In muonic hydrogen a muon replaces the electron, and the reduced mass is about 186 electron masses. By what fraction does the finite extent of the proton's magnetic moment weaken the contact field averaged over the 1s state? Take the mean radius of that moment as $1.4\times10^{-5}$ bohr. The data sheet covers only electronic one-electron atoms: nonrelativistic 1s orbitals, with a Gaussian magnetic moment of mean radius $\langle r\rangle$ and the nuclear charge kept at a point.

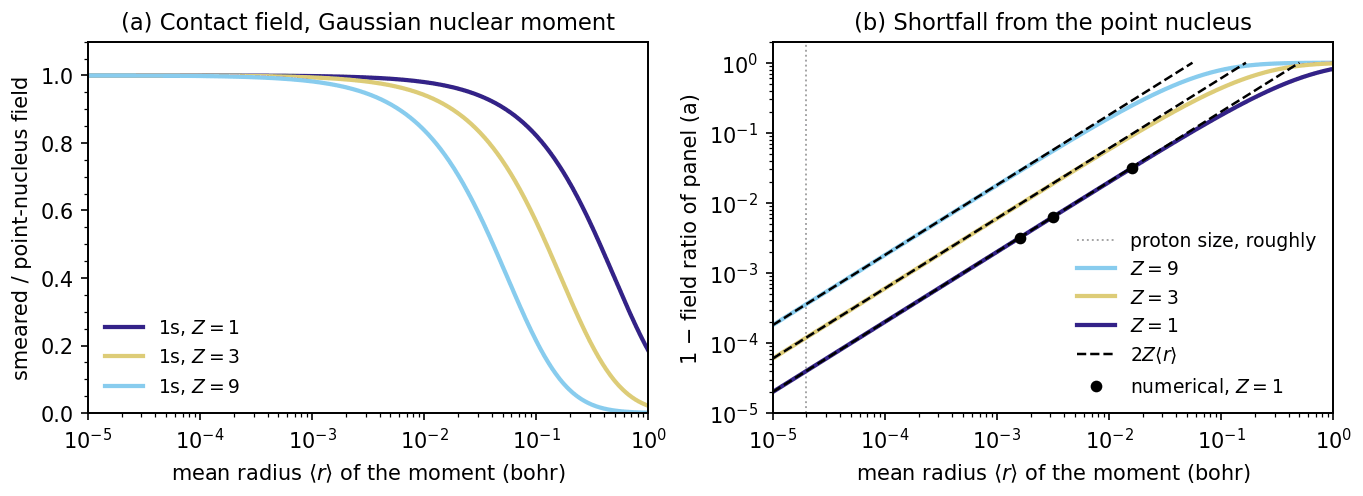

**Step 1: Find the scaling variable.** In panel (a), read the radius at which each curve falls to 0.5, and multiply it by that curve's $Z$. All three products come out near 0.37 bohr. The curves are one function of $Z\langle r\rangle$, shifted along the logarithmic axis. The reason is that the 1s density falls as $e^{-2\kappa r}$, with $\kappa = Z$ in inverse bohr, so the moment's size counts only relative to $1/\kappa$.

**Step 2: Find the power law.** On the straight parts of panel (b), follow any curve across one decade of radius and count the decades it climbs. That slope is the exponent. A density that was smooth at the nucleus would give 2, because its linear term would cancel in the average over directions. The 1s density has a cusp instead, $e^{-2\kappa r}\approx 1-2\kappa r$, and averaging over the moment gives

$$\text{shortfall}\approx 2\kappa\langle r\rangle .$$

To this order only the mean radius matters, not the Gaussian shape.

**Step 3: Transfer to the muon.** The heavier particle contracts the orbital, so $\kappa = 186$ at $Z=1$. Read the dark blue curve in panel (b) at $1.4\times10^{-5}$ bohr, a little to the left of the dotted line, which marks the proton's size only roughly. The shortfall for ordinary hydrogen is $2.8\times10^{-5}$. Multiplying by 186 gives about 0.005, or 0.5 %.

**Step 4: Check the range.** Muonic hydrogen corresponds to the dark blue curve at an effective radius of

$$186\times 1.4\times10^{-5}\approx 2.6\times10^{-3}\ \text{bohr},$$

between the left and middle black dots. Curve and dashed line still coincide there, so the linear law may be used. The 0.5 % belongs to the smeared moment alone. Spreading the proton's charge as well would lower the muon density at the centre and raise the total to about 0.7 %.

**Your turn.** What is the fractional shortfall for the 2s state of muonic hydrogen, relative to its own point-nucleus field? Use $\psi_{2s}\propto(1-\kappa r/2)\,e^{-\kappa r/2}$.

*Answer.* Near the nucleus each factor contributes $-\kappa r/2$, so $\psi_{2s}\propto 1-\kappa r$ and the density again starts as $1-2\kappa r$. The shortfall is 0.5 % once more. The 2s contact field itself is eight times weaker than the 1s field, but the leading fractional correction depends on the cusp, which both states share.